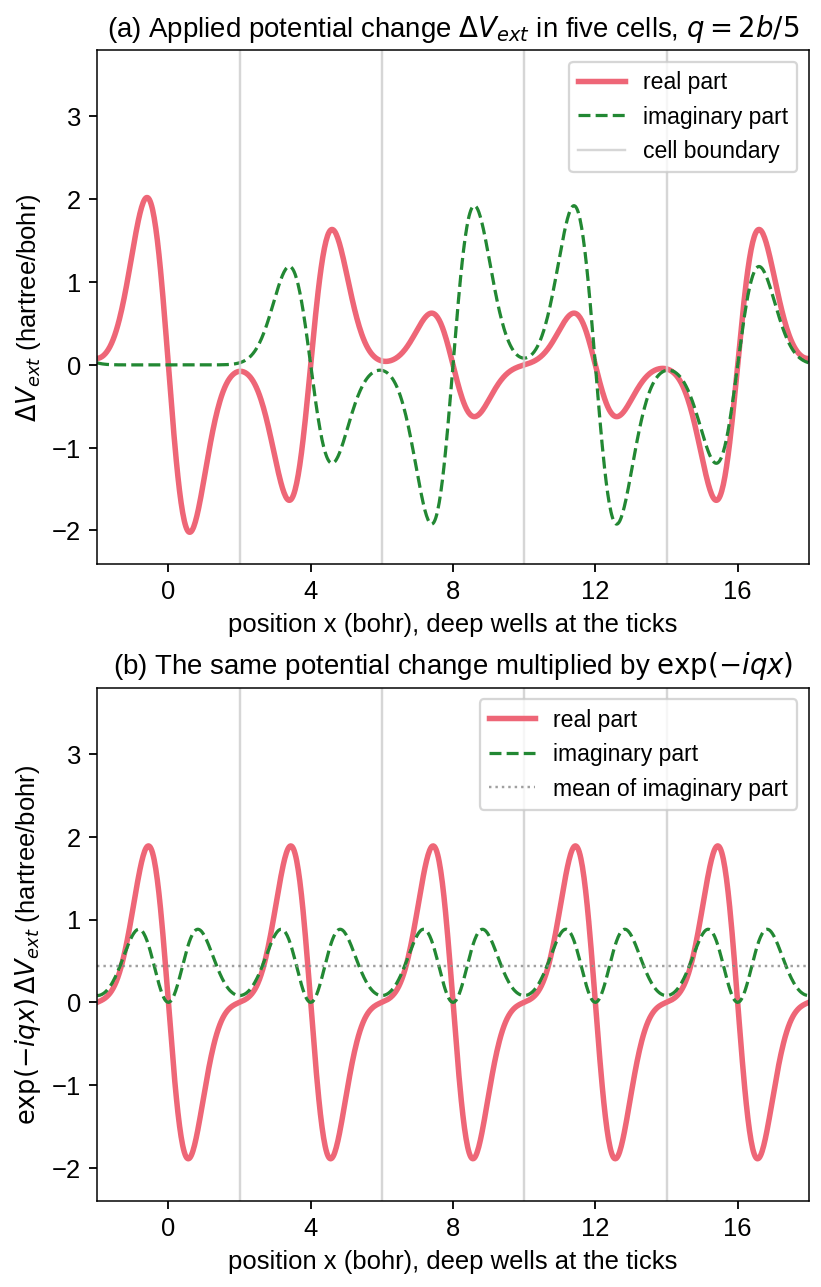

The authors conclude from this figure that the electronic response to the displacement wave can be calculated in a single cell. I believe the conclusion, but the figure supports only its first step. Both panels show the applied potential change, per unit displacement of the deep wells in a one-dimensional model crystal. No electron has yet responded. Following one electron shows what is missing.

Let it start in a Bloch state of wavevector $k$, whose orbital gains a factor $e^{ika}$ from one cell to the next ($a$ is the cell length). The potential it meets has a phase step of its own, which can be read from panel (a). Compare the extrema just left of the wells at 0 and 4 bohr. Divided by the salmon height at the first well, the salmon and green values at the second are about $-0.8$ and $+0.6$. These are the cosine and sine of roughly $144^\circ$, or two fifths of a turn, as $q=2b/5$ requires ($b$ is the reciprocal lattice vector). Panel (b) confirms that this step is the only difference between cells: with the phase removed, both curves repeat from one grey line to the next.

The product of potential and orbital therefore has wavevector $k+q$. Here the figure's evidence ends, and the electron still has three stages ahead:

1. **It responds.** Its first-order orbital keeps the wavevector $k+q$ only because the unperturbed Hamiltonian is lattice periodic. This must be stated.
2. **It changes the density.** Combining the new orbital with the conjugate of the old one cancels $k$, leaving $144^\circ$ per cell.
3. **It acts on the other electrons.** A density change at one point alters the potential at another. If the strength of this effect is unchanged when both points move by one cell, the induced potential inherits the $144^\circ$ step, and the self-consistent cycle stays within one cell. The authors should show that their repulsion and exchange-correlation terms have this symmetry.

The word "first-order" must also appear in the conclusion. A real displacement wave contains both $+q$ and $-q$. An electron that scatters from it twice acquires an extra phase per cell of $0^\circ$ or $\pm288^\circ$. None of these equals $144^\circ$, even after whole turns are added, so the multiplication used in panel (b) would not make the second-order density periodic.

I ask for the derivation of the three stages and one further plot: the self-consistent density change in five explicit cells, obtained from small cosine and sine displacements without assuming any Bloch phase. Between neighbouring cells it should differ by as much as $2\sin 72^\circ\approx1.90$ times its largest magnitude. After multiplication by $e^{-iqx}$, that difference should vanish to numerical accuracy. Such a plot would test the electrons' response, where the present one tests only what is applied to them.